# Appendix A. Darling–Dennison coupling and the $x$–$K$ relations

## A.1 Premises and conventions

Two equivalent X–H bonds, A and B, share the central atom X of a molecule of point group $C_{2v}$. The twofold axis is $z$, and the XH$_2$ group lies in the $xz$ plane. The bond displacements $r_A$ and $r_B$ are positive for lengthening, and $p_A$ and $p_B$ are their conjugate momenta. Four premises define the model.

1. Rotation and all other vibrations are left out, and the kinetic-energy coefficients are fixed at their equilibrium values.
2. Each bond is a Morse oscillator, with the same parameters for both.
3. The coupling between the bonds is bilinear in the momenta and in the displacements. Its matrix elements between Morse states are replaced by those between harmonic-oscillator states with the same quantum numbers.
4. Terms that change the total number $V$ of stretching quanta are dropped. The states of one value of $V$ form a *polyad*.

Effective Hamiltonians $\hat H$ and their eigenvalues are expressed as wavenumbers, that is, as energies divided by $hc$. Anharmonicity constants enter with a plus sign, so that the constant $x_m$ of a Morse bond is negative. The labels 1 and 3 denote the symmetric and the antisymmetric stretch, whatever their place in the full list of modes of the molecule. Lowering operators have real, positive matrix elements, $a|n\rangle=\sqrt n\,|n-1\rangle$. Local-mode states are written $|n_A,n_B\rangle_L$ and normal-mode states $|v_1,v_3\rangle_N$.

## A.2 The coupling allowed by symmetry

### Any two nondegenerate modes

Let $q_r$ be the real, dimensionless normal coordinate of a nondegenerate mode in any point group. A symmetry operation $R$ acts on the normal coordinates as a real orthogonal transformation that mixes modes of equal frequency. Since $q_r$ has no partner, it is sent into $\chi_r(R)\,q_r$, where $\chi_r(R)$ is real and of unit modulus. Hence $\chi_r(R)=\pm1$. The derivative $\partial/\partial q_r$ acquires the same sign, and so do the ladder operators

$$
a_r=\frac{1}{\sqrt2}\left(q_r+\frac{\partial}{\partial q_r}\right),\qquad
a_r^\dagger=\frac{1}{\sqrt2}\left(q_r-\frac{\partial}{\partial q_r}\right). \tag{A1}
$$

The Darling–Dennison operator, which converts two quanta of mode 3 into two quanta of mode 1, therefore transforms as

$$
\hat T=a_1^\dagger a_1^\dagger a_3a_3\;\longrightarrow\;\chi_1(R)^2\,\chi_3(R)^2\,\hat T=\hat T. \tag{A2}
$$

It is totally symmetric for any two nondegenerate modes, whatever their symmetry species. The one-quantum exchange $a_1^\dagger a_3$ acquires the factor $\chi_1\chi_3$ instead, and is totally symmetric if and only if the two modes belong to the same species.

### The two stretches of an XH$_2$ group

The operations $E$ and $\sigma(xz)$ leave both bonds in place, while $C_2$ and $\sigma(yz)$ exchange them. In the order $E, C_2, \sigma(xz), \sigma(yz)$, the pair $(r_A,r_B)$ has the characters $(2,0,2,0)$. These are the sum of $(1,1,1,1)$ and $(1,-1,1,-1)$, so the representation is $A_1\oplus B_1$, with

$$
q_1\propto r_A+r_B\quad(A_1),\qquad q_3\propto r_A-r_B\quad(B_1).
$$

The state $|v_1,v_3\rangle_N$ is built from the totally symmetric ground state with $v_3$ factors of $a_3^\dagger$. It has species $A_1$ for even $v_3$ and $B_1$ for odd $v_3$. The dipole components $z$ and $x$ belong to $A_1$ and $B_1$, so transitions from the ground state are polarised along $z$ for even $v_3$ and along $x$ for odd $v_3$.

We now list the terms of an effective Hamiltonian that conserves $V=v_1+v_3$ and is at most quartic in the ladder operators. Any such operator is a sum of normally ordered products

$$
(a_1^\dagger)^j(a_3^\dagger)^k\,a_1^{\,l}\,a_3^{\,m},\qquad j+k=l+m\le2 .
$$

Exchange of the bonds multiplies a product by $(-1)^{k+m}$, so $k+m$ must be even. With $\hat v_r=a_r^\dagger a_r$, the quadratic products that survive are $\hat v_1$ and $\hat v_3$. The quartic ones have $(k,m)=(0,0)$, $(1,1)$, $(2,2)$, $(0,2)$ and $(2,0)$. They are, in that order, $\hat v_1(\hat v_1-1)$, $\hat v_1\hat v_3$, $\hat v_3(\hat v_3-1)$, $\hat T$ and $\hat T^\dagger$.

Hermiticity makes the coefficients of $\hat T$ and $\hat T^\dagger$ complex conjugates of each other. We also require invariance under time reversal, which is complex conjugation in the coordinate representation. The operators (A1) are real, so the two coefficients are real and equal. Regrouping the diagonal terms in powers of $\hat v_r+\tfrac12$ gives

$$
\begin{aligned}
\hat H_N={}&G_0+\omega_1\left(\hat v_1+\tfrac12\right)+\omega_3\left(\hat v_3+\tfrac12\right)
+x_{11}\left(\hat v_1+\tfrac12\right)^2+x_{33}\left(\hat v_3+\tfrac12\right)^2\\
&+x_{13}\left(\hat v_1+\tfrac12\right)\left(\hat v_3+\tfrac12\right)
+\frac{K_{1133}}{4}\left(\hat T+\hat T^\dagger\right).
\end{aligned} \tag{A3}
$$

The factor $\tfrac14$ defines the normalisation of $K_{1133}$. Acting on $|v_1,v_3\rangle_N$, the two lowering operators in $\hat T$ give $\sqrt{v_3(v_3-1)}$ and the two raising operators give $\sqrt{(v_1+1)(v_1+2)}$. Thus

$$
{}_N\langle v_1+2,v_3-2|\hat H_N|v_1,v_3\rangle_N
=\frac{K_{1133}}{4}\sqrt{(v_1+1)(v_1+2)\,v_3(v_3-1)}. \tag{A4}
$$

This element preserves the parity of $v_3$. The $V+1$ states of a polyad therefore separate into an $A_1$ block of dimension $\lfloor V/2\rfloor+1$ and a $B_1$ block of dimension $\lfloor (V+1)/2\rfloor$. Symmetry leaves the four constants $x_{11}$, $x_{33}$, $x_{13}$ and $K_{1133}$ independent.

## A.3 The local-mode Hamiltonian

Let $\mathbf e_A$ and $\mathbf e_B$ be unit vectors from X towards the two hydrogen atoms, enclosing the angle $\theta$. To first order in the atomic displacements $\mathbf u$, the stretch of bond A is $r_A=\mathbf e_A\cdot(\mathbf u_A-\mathbf u_X)$, and likewise for B. By the chain rule, the hydrogen atoms carry the Cartesian momenta $p_A\mathbf e_A$ and $p_B\mathbf e_B$, and X carries $-p_A\mathbf e_A-p_B\mathbf e_B$. Adding the three kinetic energies and the potential energy of premises 2 and 3 gives the energy operator

$$
\mathcal H=\sum_{s=A,B}\left[\frac g2\,p_s^2+D_e\left(1-e^{-\beta r_s}\right)^2\right]+g'p_Ap_B+f'r_Ar_B, \tag{A5}
$$

$$
g=\frac1{m_H}+\frac1{m_X},\qquad g'=\frac{\cos\theta}{m_X}.
$$

Here $D_e$ is the depth of the Morse well, $\beta$ its inverse range and $f'$ the interbond force constant. The force constant of one bond is $f=2D_e\beta^2$, and its harmonic angular frequency is $\Omega=\sqrt{gf}$.

With $r_s$ ranging over the whole real line, each bracket in (A5) has the Morse spectrum

$$
\varepsilon_n=\omega_m\left(n+\tfrac12\right)+x_m\left(n+\tfrac12\right)^2,\qquad
\omega_m=\frac{\Omega}{2\pi c},\qquad x_m=-\frac{\hbar^2\beta^2g}{2hc}, \tag{A6}
$$

for $n+\tfrac12<\omega_m/(2|x_m|)$. We consider polyads with $V+\tfrac12<\omega_m/(2|x_m|)$, in which every product state consists of two bound Morse states.

Define $a$ and $b$ as the operators that lower the Morse quantum numbers of bonds A and B, with the matrix elements $\sqrt{n_A}$ and $\sqrt{n_B}$, and put $\hat n_A=a^\dagger a$ and $\hat n_B=b^\dagger b$. For the algebra, let both ladders continue to infinity, so that $[a,a^\dagger]=[b,b^\dagger]=1$. The added states belong to higher polyads, and by premise 4 they do not affect the ones considered.

Premise 3 amounts to substituting, in the two coupling terms,

$$
r_A\to\sqrt{\frac{\hbar g}{2\Omega}}\,(a^\dagger+a),\qquad
p_A\to i\sqrt{\frac{\hbar\Omega}{2g}}\,(a^\dagger-a),
$$

and the same expressions with $b$ for bond B. Using $g/\Omega=\Omega/f$, we obtain

$$
g'p_Ap_B+f'r_Ar_B\to\frac{\hbar\Omega}{2}\left[\left(\frac{f'}{f}+\frac{g'}{g}\right)(a^\dagger b+b^\dagger a)+\left(\frac{f'}{f}-\frac{g'}{g}\right)(a^\dagger b^\dagger+ab)\right].
$$

The operators $a^\dagger b^\dagger$ and $ab$ change $V$ by two, and premise 4 removes them. What remains is the local-mode Hamiltonian

$$
\hat H_L=\omega_m(\hat n_A+\hat n_B+1)+x_m\left[\left(\hat n_A+\tfrac12\right)^2+\left(\hat n_B+\tfrac12\right)^2\right]+\lambda\,(a^\dagger b+b^\dagger a), \tag{A7}
$$

with the coupling constant

$$
\lambda=\frac{\omega_m}{2}\left(\frac{g'}{g}+\frac{f'}{f}\right). \tag{A8}
$$

The ground level lies at $2\varepsilon_0=\omega_m+x_m/2$. From here on, matrices and levels are measured from it. The fundamental of an uncoupled bond is $\nu_m=\omega_m+2x_m$, and (A6) gives $\varepsilon_n-\varepsilon_0=n\nu_m+n(n-1)x_m$. Label the states $|V-k,k\rangle_L$ of a polyad by $k=0,\dots,V$. The local-mode matrix $\mathbf H_L$ is then symmetric and tridiagonal, with

$$
\begin{aligned}
(\mathbf H_L)_{kk}&=V\nu_m+x_m\left[V(V-1)-2k(V-k)\right],\\
(\mathbf H_L)_{k+1,k}&=\lambda\sqrt{(V-k)(k+1)}.
\end{aligned} \tag{A9}
$$

## A.4 Transformation to normal modes

The ladder operators of species $A_1$ and $B_1$ are

$$
a_1=\frac{a+b}{\sqrt2},\qquad a_3=\frac{a-b}{\sqrt2}. \tag{A10}
$$

The transformation is orthogonal, so $[a_1,a_1^\dagger]=[a_3,a_3^\dagger]=1$, and the operators of mode 1 commute with those of mode 3. These operators define the normal-mode states of the model. Inserting the inverse relations $a=(a_1+a_3)/\sqrt2$ and $b=(a_1-a_3)/\sqrt2$ into the bilinear operators gives

$$
\begin{aligned}
\hat n_A+\hat n_B&=\hat v_1+\hat v_3\equiv\hat V,\\
\hat n_A-\hat n_B&=a_1^\dagger a_3+a_3^\dagger a_1\equiv\hat M,\\
a^\dagger b+b^\dagger a&=\hat v_1-\hat v_3 .
\end{aligned} \tag{A11}
$$

**Harmonic terms.** By the first and third lines of (A11), the terms of (A7) in $\omega_m$ and $\lambda$ add up to

$$
(\omega_m+\lambda)\left(\hat v_1+\tfrac12\right)+(\omega_m-\lambda)\left(\hat v_3+\tfrac12\right). \tag{A12}
$$

**Anharmonic terms.** The commuting operators $\hat n_A+\tfrac12$ and $\hat n_B+\tfrac12$ have the sum $\hat V+1$ and the difference $\hat M$. Hence

$$
\left(\hat n_A+\tfrac12\right)^2+\left(\hat n_B+\tfrac12\right)^2=\tfrac12\left[(\hat V+1)^2+\hat M^2\right]. \tag{A13}
$$

The first square is diagonal in the normal-mode basis:

$$
(\hat V+1)^2=\left(\hat v_1+\tfrac12\right)^2+\left(\hat v_3+\tfrac12\right)^2+2\left(\hat v_1+\tfrac12\right)\left(\hat v_3+\tfrac12\right). \tag{A14}
$$

In the second square the order of the operators matters. With $a_ra_r^\dagger=\hat v_r+1$,

$$
\begin{aligned}
\hat M^2&=\hat T+\hat T^\dagger+a_1^\dagger a_1\,a_3a_3^\dagger+a_1a_1^\dagger\,a_3^\dagger a_3\\
&=\hat T+\hat T^\dagger+\hat v_1(\hat v_3+1)+(\hat v_1+1)\hat v_3\\
&=\hat T+\hat T^\dagger+2\left(\hat v_1+\tfrac12\right)\left(\hat v_3+\tfrac12\right)-\tfrac12 .
\end{aligned} \tag{A15}
$$

Substituting (A14) and (A15) into (A13) turns the anharmonic part of (A7) into

$$
\frac{x_m}{2}\left[\left(\hat v_1+\tfrac12\right)^2+\left(\hat v_3+\tfrac12\right)^2+4\left(\hat v_1+\tfrac12\right)\left(\hat v_3+\tfrac12\right)+\hat T+\hat T^\dagger-\tfrac12\right]. \tag{A16}
$$

**Comparison of coefficients.** The sum of (A12) and (A16) has the form (A3). The seven operators in (A3), counting the identity, are linearly independent, so the coefficients are determined uniquely:

$$
\omega_1=\omega_m+\lambda,\qquad\omega_3=\omega_m-\lambda,\qquad G_0=-\frac{x_m}{4}, \tag{A17}
$$

$$
\boxed{\,x_{11}=x_{33}=\frac{x_{13}}{4}=\frac{K_{1133}}{4}=\frac{x_m}{2}\,} \tag{A18}
$$

Equations (A18) are the $x$–$K$ relations. No expansion in $\lambda$ or $x_m$ was made in passing from (A7) to (A18), so within premises 1–4 they hold for any ratio $\lambda/x_m$. The constant $K_{1133}=2x_m$ comes from the anharmonicity of the individual bonds and is independent of their coupling.

The sign of $K_{1133}$ belongs to the phases chosen in (A10). Replacing $a_3$ by $ia_3$ reverses the signs of $\hat T$ and $\hat T^\dagger$ and leaves $\hat v_3$ unchanged. It reverses $K_{1133}$ without moving any level.

## A.5 Equivalence of the two polyad matrices

Label the states $|V-l,l\rangle_N$ of a polyad by $l=v_3$. Inserting (A17) and (A18) into (A3) and (A4), and subtracting the ground level, gives the nonzero elements of the symmetric normal-mode matrix:

$$
\begin{aligned}
(\mathbf H_N)_{ll}&=V\nu_m+\lambda(V-2l)+x_m\left[\tfrac12V(V-1)+l(V-l)\right],\\
(\mathbf H_N)_{l-2,l}&=\frac{x_m}{2}\sqrt{(V-l+1)(V-l+2)\,l(l-1)}.
\end{aligned} \tag{A19}
$$

Both pairs of lowering operators annihilate the same ground state $|0\rangle$. By (A10),

$$
|V-l,l\rangle_N=\frac{(a^\dagger+b^\dagger)^{V-l}(a^\dagger-b^\dagger)^l}{2^{V/2}\sqrt{(V-l)!\,l!}}\,|0\rangle .
$$

Expand both powers by the binomial theorem, taking $j$ factors of $b^\dagger$ from the second and $k-j$ from the first. Since $(a^\dagger)^{V-k}(b^\dagger)^k|0\rangle=\sqrt{(V-k)!\,k!}\,|V-k,k\rangle_L$, the coefficient of $|V-k,k\rangle_L$ is

$$
U_{kl}=2^{-V/2}\sqrt{\frac{(V-k)!\,k!}{(V-l)!\,l!}}\;\sum_{j=0}^{l}(-1)^j\binom{l}{j}\binom{V-l}{k-j}, \tag{A20}
$$

where a binomial coefficient is zero if its lower index is negative or exceeds its upper index. The real matrix $\mathbf U$ connects two orthonormal bases of the same eigenspace of $\hat V$, so it is orthogonal. Because $\mathbf H_L$ and $\mathbf H_N$ represent the same operator,

$$
\mathbf H_N=\mathbf U^{\mathsf T}\,\mathbf H_L\,\mathbf U. \tag{A21}
$$

The two matrices thus have identical eigenvalues in every polyad. The matrix $\mathbf U$ that maps one on the other contains none of the parameters $\omega_m$, $x_m$ and $\lambda$.

**The polyad $V=1$.** The matrix (A19) is diagonal. The fundamentals are $\nu_m+\lambda$ for $A_1$ and $\nu_m-\lambda$ for $B_1$.

**The polyad $V=2$.** The single $B_1$ state is $|1,1\rangle_N=(|2,0\rangle_L-|0,2\rangle_L)/\sqrt2$, at $2\nu_m+2x_m$. For the $A_1$ block, take the local basis $(|2,0\rangle_L+|0,2\rangle_L)/\sqrt2$, $|1,1\rangle_L$ and the normal basis $|2,0\rangle_N$, $|0,2\rangle_N$. After subtraction of $2\nu_m$ from the diagonal, the blocks are

$$
L:\;\begin{pmatrix}2x_m&2\lambda\\2\lambda&0\end{pmatrix},\qquad
N:\;\begin{pmatrix}x_m+2\lambda&x_m\\x_m&x_m-2\lambda\end{pmatrix}.
$$

Both have the trace $2x_m$ and the determinant $-4\lambda^2$, and so both give

$$
E_\pm=2\nu_m+x_m\pm\sqrt{x_m^2+4\lambda^2}. \tag{A22}
$$

The two parameters exchange roles. In the local basis $x_m$ separates the states and $\lambda$ mixes them, while in the normal basis $\lambda$ separates them and $x_m$ mixes them.

**The polyad $V=3$.** Put $\eta=+1$ for $A_1$ and $\eta=-1$ for $B_1$. The local basis is $(|3,0\rangle_L+\eta|0,3\rangle_L)/\sqrt2$, $(|2,1\rangle_L+\eta|1,2\rangle_L)/\sqrt2$. The normal basis is $|3,0\rangle_N$, $|1,2\rangle_N$ for $A_1$ and $|0,3\rangle_N$, $|2,1\rangle_N$ for $B_1$. After subtraction of $3\nu_m$, the blocks are

$$
L:\;\begin{pmatrix}6x_m&\sqrt3\,\lambda\\\sqrt3\,\lambda&2x_m+2\eta\lambda\end{pmatrix},\qquad
N:\;\begin{pmatrix}3x_m+3\eta\lambda&\sqrt3\,x_m\\\sqrt3\,x_m&5x_m-\eta\lambda\end{pmatrix}.
$$

Their traces and determinants again agree, and the levels are

$$
E_\pm=3\nu_m+4x_m+\eta\lambda\pm2\sqrt{x_m^2-\eta x_m\lambda+\lambda^2}. \tag{A23}
$$

In any of these $2\times2$ blocks, let $w$ be the weight of the first basis state in the lower level. By orthogonality, $w$ is also the weight of the second basis state in the upper level. The second diagonal element, with $V\nu_m$ restored, is therefore $d_2=(1-w)E_-+wE_+$, which gives

$$
w=\frac{d_2-E_-}{E_+-E_-}. \tag{A24}
$$

## A.6 Consequences

**Local-mode doublets.** At $\lambda=0$ the matrix (A9) is diagonal. Since $x_m<0$, its lowest level is the degenerate pair $k=0$ and $k=V$. The coupling changes $k$ by one, so it first connects these two states in order $V$ of degenerate perturbation theory, along the chain $k=0,1,\dots,V$. The matrix elements along the chain have the product $\lambda^VV!$, and the energy denominators are $(\mathbf H_L)_{00}-(\mathbf H_L)_{kk}=2x_mk(V-k)$. The effective coupling is

$$
t_V=\frac{\lambda^V\,V!}{\prod_{k=1}^{V-1}2x_mk(V-k)}=\frac{V\lambda^V}{(V-1)!\,(2x_m)^{V-1}}.
$$

The diagonal shifts of the two states are equal by symmetry. Their even and odd combinations are displaced by $+t_V$ and $-t_V$, so to lowest order in $\lambda/x_m$ the doublet splitting is

$$
\Delta_V\equiv E(A_1)-E(B_1)=\frac{2V\lambda}{(V-1)!}\left(\frac{\lambda}{2x_m}\right)^{V-1}. \tag{A25}
$$

The normal-mode description needs $K_{1133}$ to reproduce this pattern. For $V=2$ and $\lambda=0$, the levels are $2\nu_m+2x_m$ twice and $2\nu_m$ once. The diagonal elements of (A19) alone would give $2\nu_m+2x_m$ once and $2\nu_m+x_m$ twice.

**Dependence on the premises.** A cross anharmonicity $y\,(\hat n_A+\tfrac12)(\hat n_B+\tfrac12)$ is totally symmetric and conserves $V$, but is absent from (A7). It equals $\tfrac y4[(\hat V+1)^2-\hat M^2]$. By (A14) and (A15), adding it would give

$$
x_{11}=x_{33}=\frac{x_m}{2}+\frac y4,\qquad x_{13}=2x_m,\qquad K_{1133}=2x_m-y,
$$

which violates (A18) for $y\neq0$. The form (A4) of the coupling thus follows from symmetry, whereas the relations (A18) rest on the premises about the bonds and their coupling.

## A.7 Illustration: the CH$_2$ stretches of CH$_2$Cl$_2$

Model CH$_2$Cl$_2$ as a $C_{2v}$ molecule with X = C and the chlorine atoms in the $yz$ plane. The masses are $m_H$ = 1.008 amu and $m_X$ = 12 amu. The assumed parameters are $\omega_m$ = 3150 cm⁻¹, $x_m$ = −60 cm⁻¹, $\theta$ = 110° and $f'/f$ = 0.005. All numbers below are results of this model. The polyads $V\le4$ satisfy the bound-state condition, since $\omega_m/(2|x_m|)$ = 26.25.

The kinetic coupling ratio is $g'/g$ = −0.0265, and (A8) gives $\lambda$ = -33.9 cm⁻¹. The bond fundamental is $\nu_m$ = 3030.0 cm⁻¹. From (A17) and (A18), the normal-mode constants are

- $\omega_1$ = 3116.1 cm⁻¹ and $\omega_3$ = 3183.9 cm⁻¹;
- $x_{11}=x_{33}$ = -30.0 cm⁻¹;
- $x_{13}=K_{1133}$ = -120.0 cm⁻¹.

The table compares the eigenvalues of the local-mode matrix (A9) with those of the normal-mode matrix (A19), in cm⁻¹ above the ground level. The last two columns give the levels obtained by setting $K_{1133}=0$ with the other constants unchanged, together with their quantum numbers. These levels are listed in ascending order within each symmetry block.

| $V$ | Species | From $\mathbf H_L$ | From $\mathbf H_N$ | With $K_{1133}=0$ | $(v_1,v_3)$ at $K_{1133}=0$ |
|---|---|---|---|---|---|
| 1 | $A_1$ | 2996.1 | 2996.1 | 2996.1 | (1, 0) |
| 1 | $B_1$ | 3063.9 | 3063.9 | 3063.9 | (0, 1) |
| 2 | $A_1$ | 5909.5 | 5909.5 | 5932.3 | (2, 0) |
| 2 | $B_1$ | 5940.0 | 5940.0 | 5940.0 | (1, 1) |
| 2 | $A_1$ | 6090.5 | 6090.5 | 6067.7 | (0, 2) |
| 3 | $A_1$ | 8711.9 | 8711.9 | 8808.4 | (3, 0) |
| 3 | $B_1$ | 8719.2 | 8719.2 | 8756.1 | (2, 1) |
| 3 | $A_1$ | 8920.3 | 8920.3 | 8823.9 | (1, 2) |
| 3 | $B_1$ | 9048.5 | 9048.5 | 9011.6 | (0, 3) |
| 4 | $A_1$ | 11386.7 | 11386.7 | 11520.0 | (2, 2) |
| 4 | $B_1$ | 11387.7 | 11387.7 | 11512.3 | (3, 1) |
| 4 | $A_1$ | 11699.2 | 11699.2 | 11624.5 | (4, 0) |
| 4 | $B_1$ | 11772.3 | 11772.3 | 11647.7 | (1, 3) |
| 4 | $A_1$ | 11954.1 | 11954.1 | 11895.5 | (0, 4) |

The two sets of eigenvalues coincide, as (A21) requires. The lowest $A_1$ and $B_1$ levels draw together as $V$ rises: $\Delta_V$ is −67.7, −30.5, −7.28 and −0.961 cm⁻¹ for $V=1$, 2, 3 and 4. The lowest-order formula (A25) gives −38.2, −8.09 and −1.02 cm⁻¹ for $V=2$, 3 and 4. Without the Darling–Dennison term, the splitting at $V=3$ would be 52.3 cm⁻¹, larger in magnitude and of the opposite sign.

The four $V=3$ levels (A23) are compared in the figure with the levels $(3,0)$ and $(2,1)$ at $K_{1133}=0$, all measured from $3\nu_m$ and plotted against $\lambda$ at fixed $x_m$ = −60 cm⁻¹. As $\lambda\to0$ the full levels merge into two local-mode doublets, and the lower doublet is still nearly degenerate at the model value $\lambda$ = -33.9 cm⁻¹. Without the Darling–Dennison term, $(3,0)$ and $(2,1)$ merely cross at $\lambda=x_m$ and lie $2|x_m|$ = 120 cm⁻¹ apart at $\lambda=0$.

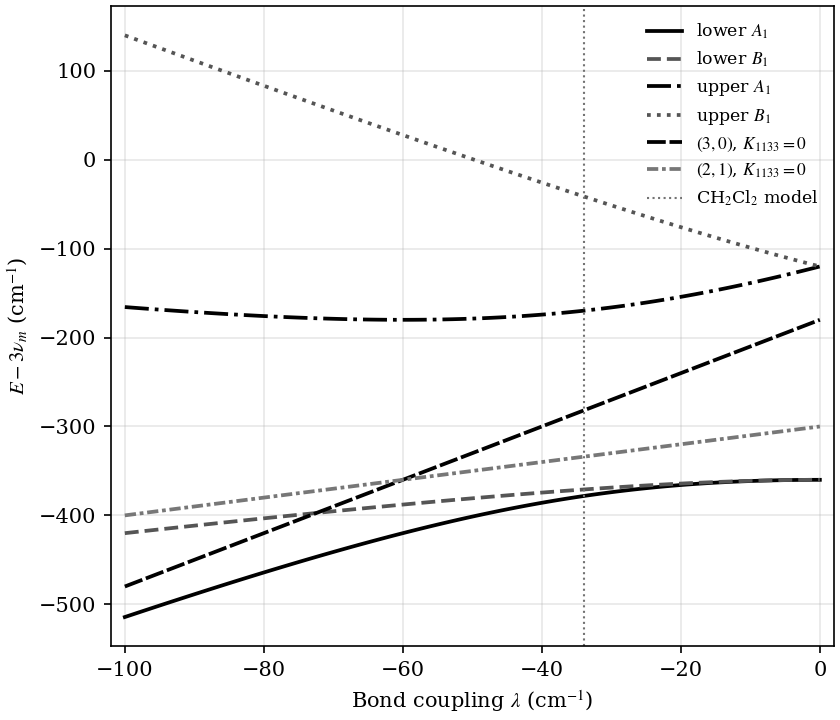

In the $A_1$ block of $V=3$, the states $|3,0\rangle_N$ and $|1,2\rangle_N$ are 15.5 cm⁻¹ apart on the diagonal. The element (A4) that couples them is larger in magnitude, at -103.9 cm⁻¹. By (A24), the lower level has the weight 0.54 on $|3,0\rangle_N$, with the remainder on $|1,2\rangle_N$. The same level has the weight 0.91 on $(|3,0\rangle_L+|0,3\rangle_L)/\sqrt2$. The Darling–Dennison coupling therefore produces a state that lies closer to the symmetric combination with all three quanta in one C–H bond than to either normal-mode state.